# Optimum pipeline depth with hazards

## 1. A floating-point unit with two kinds of operation

A floating-point unit computes each result with combinational logic of total delay $D$. Registers cut this logic into $N$ stages, and we look for the depth $N$ that makes the mean time per operation least. The model rests on five premises.

1. The logic can be cut into $N$ parts of equal delay for every whole $N\ge1$, and cutting leaves $D$ unchanged.
2. Each stage adds the same register overhead $t_o>0$, and the clock period equals the delay of one stage with its overhead.
3. Operations enter the first stage, or *issue*, in program order, at most one per cycle, each as early as its operands allow. An operation issued in cycle $c$ passes through the stages in cycles $c$ to $c+N-1$.
4. Its result is written to the register file in cycle $c+N$. Writing takes one cycle at every depth, and an operation that needs the result can issue from cycle $c+N+1$ on.
5. An operation is either *independent*, with its operands ready, or *dependent*, needing the result of the operation just before it. The wait that a dependent operation causes is the *hazard*.

By premises 1 and 2 the clock period is

$$\tau=t_o+\frac{D}{N}. \tag{1}$$

> **Predict.** If all operations are independent, is there a best depth?

There is none. One operation issues in every cycle, so the time per operation is $\tau$. It falls with each added stage and approaches $t_o$ without reaching it.

## 2. Counting the cycles

Number the operations $O_0,O_1,O_2,\dots$ and fix a whole number $m\ge1$. Let $O_i$ be dependent when $i$ is a positive multiple of $m$, and independent otherwise. The stream then falls into groups of $m$ operations, and the first of each new group waits for the last of the group before. For $m\ge2$, a multiplier meets this pattern when it forms one three-factor product $(ab)c$, which takes two multiplications, after every $m-2$ two-factor products.

> **Predict.** Take $N=2$ and $m=3$, and let $O_0$ issue in cycle 0. In which cycle does $O_3$ issue?

Premises 3 and 4 give this schedule, in which a dash marks an empty slot.

| Cycle | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|---|---|
| Stage 1 | $O_0$ | $O_1$ | $O_2$ | – | – | $O_3$ | $O_4$ | $O_5$ |
| Stage 2 | – | $O_0$ | $O_1$ | $O_2$ | – | – | $O_3$ | $O_4$ |
| Write | – | – | $O_0$ | $O_1$ | $O_2$ | – | – | $O_3$ |

The result of $O_2$ is written in cycle 4, so $O_3$ issues in cycle 5. The first stage stands empty for two cycles.

At any depth, an independent operation issues 1 cycle after its predecessor and a dependent one $N+1$ cycles after it. Each dependent operation thus loses $N$ cycles. Among $O_1,\dots,O_i$ there are $\lfloor i/m\rfloor$ dependent operations, where $\lfloor x\rfloor$ is the largest whole number not above $x$. Adding the gaps gives the issue cycle of $O_i$:

$$c_i=i+N\left\lfloor \frac{i}{m}\right\rfloor . \tag{2}$$

Each group takes $m+N$ cycles. In a long stream, the mean number of cycles per operation is the limit of $c_i/i$, which is $1+N/m$.

## 3. From cycles to time

> **Predict.** A deeper pipeline loses more cycles per hazard, but each cycle is shorter. Does the time lost per hazard rise, fall or stay the same?

It rises. The $N$ lost cycles last

$$N\tau=D+Nt_o ,$$

which is the whole logic delay plus one overhead for each stage. The $m$ issue cycles of the group last $m(t_o+D/N)$, and this part falls with $N$. Add the two parts and divide by $m$ to get the mean time per operation:

$$T(N)=\left(t_o+\frac DN\right)\left(1+\frac Nm\right)=t_o+\frac Dm+\frac DN+\frac{Nt_o}{m}. \tag{3}$$

The first two terms on the right do not depend on the depth. The third is the logic delay in an issue cycle, which cutting reduces. The fourth is the register overhead accumulated during the waits, which cutting increases.

## 4. The minimum in closed form

For now treat $N$ as a positive real variable.

> **Predict.** The last two terms of (3) have the product $Dt_o/m$, whatever $N$ is. How do they compare when their sum is least?

They are equal. To prove it, use $u+v=2\sqrt{uv}+(\sqrt u-\sqrt v)^2$ with $u=D/N$ and $v=Nt_o/m$. The term $2\sqrt{Dt_o/m}$ joins $t_o+D/m$ to form a perfect square, and (3) becomes

$$T(N)=\left(\sqrt{t_o}+\sqrt{\frac Dm}\right)^2+\left(\sqrt{\frac DN}-\sqrt{\frac{Nt_o}{m}}\right)^2 . \tag{4}$$

The first square is fixed. The second is non-negative and vanishes at one depth, where $D/N=Nt_o/m$. The global minimum is therefore

$$N_*=\sqrt{\frac{mD}{t_o}},\qquad T_*=\left(\sqrt{t_o}+\sqrt{\frac Dm}\right)^2 . \tag{5}$$

Dividing the condition $D/N_*=N_*t_o/m$ by $t_o$ gives a balance:

$$\frac{D/N_*}{t_o}=\frac{N_*}{m}. \tag{6}$$

At the optimum, the ratio of logic delay to overhead within a cycle equals the ratio of lost cycles to issue cycles within a group.

## 5. The model with numbers

Assume a logic delay $D$ of 1000 ps, an overhead $t_o$ of 40 ps and a group length $m$ of 4. These are round parameters of the model unit, and the results below belong to that model.

> **Predict.** Evaluate $N_*$ from (5). Then decide which costs more time: half that depth, or twice that depth.

Equations (1) and (3) give the following values.

| $N$ | $\tau$ (ps) | Cycles per operation | $D/N$ (ps) | $Nt_o/m$ (ps) | $T$ (ps) |
|---|---|---|---|---|---|
| 1 | 1040 | 1.25 | 1000 | 10 | 1300 |
| 2 | 540 | 1.50 | 500 | 20 | 810 |
| 5 | 240 | 2.25 | 200 | 50 | 540 |
| 10 | 140 | 3.50 | 100 | 100 | 490 |
| 20 | 90 | 6.00 | 50 | 200 | 540 |
| 40 | 65 | 11.00 | 25 | 400 | 715 |

Equation (5) gives 10 stages and 490 ps per operation, in agreement with the row in which the two competing terms are equal. Both sides of (6) are 2.5 there. Compared with a single stage, the clock is 7.43 times as fast, while operations are completed 2.65 times as fast.

Half and twice the best depth cost the same, 540 ps per operation. Beyond the optimum the clock keeps getting faster while the unit gets slower.

The time per operation $T$ and its parts in (3) are plotted against the depth $N$, on a logarithmic axis, for $D$ = 1000 ps, $t_o$ = 40 ps and $m$ = 4. The falling term $D/N$ crosses the rising term $Nt_o/m$ at $N_*$ = 10 stages, directly below the minimum of 490 ps. On this axis the total is symmetric about $N_*$, so too few and too many stages by the same factor cost the same time.

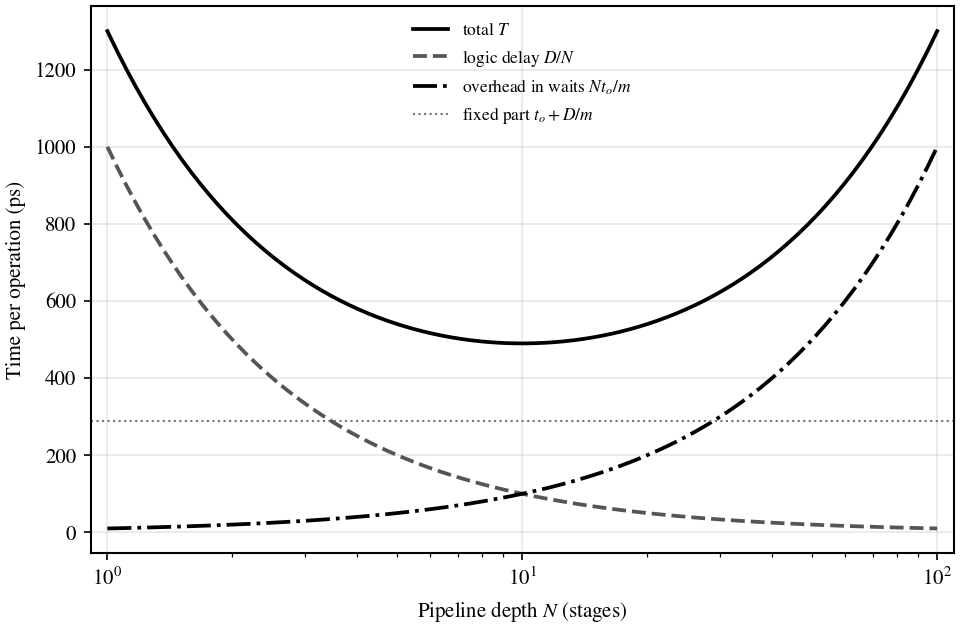

## 6. Comparison with the general statement

Suppose that the clock period is (1) and that each operation loses on average $hN$ cycles to hazards, with $D$, $t_o$ and $h$ positive and independent of $N$. Then

$$T(N)=\left(t_o+\frac DN\right)(1+hN). \tag{7}$$

> **Predict.** Did the step from (3) to (5) use the fact that $m$ is a whole number?

It did not, so it holds with any positive $h$ in place of $1/m$. The general result is

$$\boxed{N_*=\sqrt{\frac{D}{h\,t_o}},\qquad T_*=\left(\sqrt{t_o}+\sqrt{hD}\right)^2 .} \tag{8}$$

The periodic model is the case $h=1/m$, here 0.25, and it satisfies (7) at every whole depth with no approximation. If several kinds of hazard occur, kind $j$ arising $f_j$ times per operation and costing $a_jN$ cycles, and if their waits do not overlap, the losses add to $hN$ with $h=\sum_j f_ja_j$. For $f_j$ and $a_j$ independent of $N$, (8) applies to this sum.

> **Predict.** Scatter the dependent operations at random, keeping their mean fraction. Does the optimum move?

Let each operation be dependent with probability $h\le1$, independently of the others. In each cycle the entrance of the unit is in one of $N+1$ states: it is issuing, or it is in the $k$th cycle of a wait, with $k=1,\dots,N$. After an issue it starts a wait with probability $h$ and otherwise issues again. A wait runs through its $N$ states in turn and ends in an issue.

Call the stationary probabilities $\pi_0$ for issuing and $\pi_k$ for waiting. They obey $\pi_1=h\pi_0$ and $\pi_1=\pi_2=\dots=\pi_N$. Since they sum to one,

$$\pi_0=\frac{1}{1+hN}.$$

This is the mean number of operations issued per cycle, so the time per operation, $\tau/\pi_0$, is again (7). The optimum does not move.

## 7. Whole stages and missed optima

> **Predict.** When $N_*$ is not a whole number, does rounding to the nearest one give the best depth?

From (7), adding one stage changes the time by

$$T(N+1)-T(N)=h\,t_o-\frac{D}{N(N+1)} .$$

This difference increases with $N$ and is non-negative once $N(N+1)\ge N_*^2$. The best whole depth is therefore the smallest $N\ge1$ with

$$N(N+1)\ge N_*^2 , \tag{9}$$

and in the case of equality $N$ and $N+1$ tie. Rounding can miss it: for $\sqrt2<N_*<3/2$ it gives one stage, whereas (9) gives two. For $N_*\le1$, (9) gives a single stage.

To find the cost of a wrong depth, put $N=xN_*$ in (7) and subtract (8):

$$T-T_*=\sqrt{hDt_o}\left(x+\frac1x-2\right). \tag{10}$$

The right side is unchanged by $x\to1/x$, which explains the equal times in the table. Moreover,

$$T_*-4\sqrt{hDt_o}=\left(\sqrt{t_o}-\sqrt{hD}\right)^2\ge0 ,$$

so the relative excess $(T-T_*)/T_*$ is at most $(x-1)^2/(4x)$. Missing $N_*$ by a factor of two costs at most $1/8$ of $T_*$. In our model it costs 10.2 percent.

## 8. Removing the write cycle

Change premise 4: let a result be *forwarded* from the last stage register to the first stage, with $D$ and $t_o$ unchanged. A dependent operation can then issue $N$ cycles after its predecessor. Write $p$ for the fraction of dependent operations, with $0<p<1$.

> **Predict.** Can we use (8) with $h=p$?

We cannot, because each hazard now loses $N-1$ cycles, which is not proportional to $N$. The mean number of cycles per operation is $1+p(N-1)$. Taking out the factor $1-p$ restores the form of (7):

$$T_f(N)=(1-p)\left(t_o+\frac DN\right)\left(1+\frac{p}{1-p}\,N\right).$$

A constant factor does not move a minimum. Use (8) with $h=p/(1-p)$ and multiply the time by $1-p$:

$$N_{f*}=\sqrt{\frac{(1-p)D}{p\,t_o}},\qquad T_{f*}=\left(\sqrt{(1-p)\,t_o}+\sqrt{pD}\right)^2 . \tag{11}$$

With the same parameters and $p=1/m$, the real optimum is 8.66 stages and 453.2 ps. Rule (9), with $N_{f*}$ in place of $N_*$, selects 9 stages, which take 453.3 ps per operation. Forwarding makes this model unit both shallower and faster at its optimum.

## 9. Check your understanding

**Problem 1.** Return to the unit without forwarding and assume that the overhead is halved to 20 ps. Find the best whole depth and its time per operation. What does $T_*$ approach as $t_o\to0$?

*Solution.* By (8), $N_*$ grows by $\sqrt2$ to 14.1. Rule (9) selects 14 stages, with 411 ps per operation. As $t_o\to0$, $T_*$ approaches $hD$, here 250 ps, because each hazard still waits for the full logic delay.

**Problem 2.** Restore the original overhead and assume that the stream is reordered so that $m$ is 16. How much is lost by keeping 10 stages?

*Solution.* Equation (5) gives 20 stages and 202.5 ps. The old depth has $x=1/2$, so (10) adds 25.0 ps. This is 12.3 percent, within the bound of $1/8$.

**Problem 3.** Let every operation be dependent. Does cutting the logic help?

*Solution.* With forwarding, each operation takes $N$ cycles, so $T_f=D+Nt_o$ and a single stage is best. Without forwarding, $h=1$ and $T=(D+Nt_o)+\tau$, where the last term is the write cycle. Cutting shortens that cycle, and (8) gives $N_*=\sqrt{D/t_o}$, which is 5 stages, with 1440 ps per operation.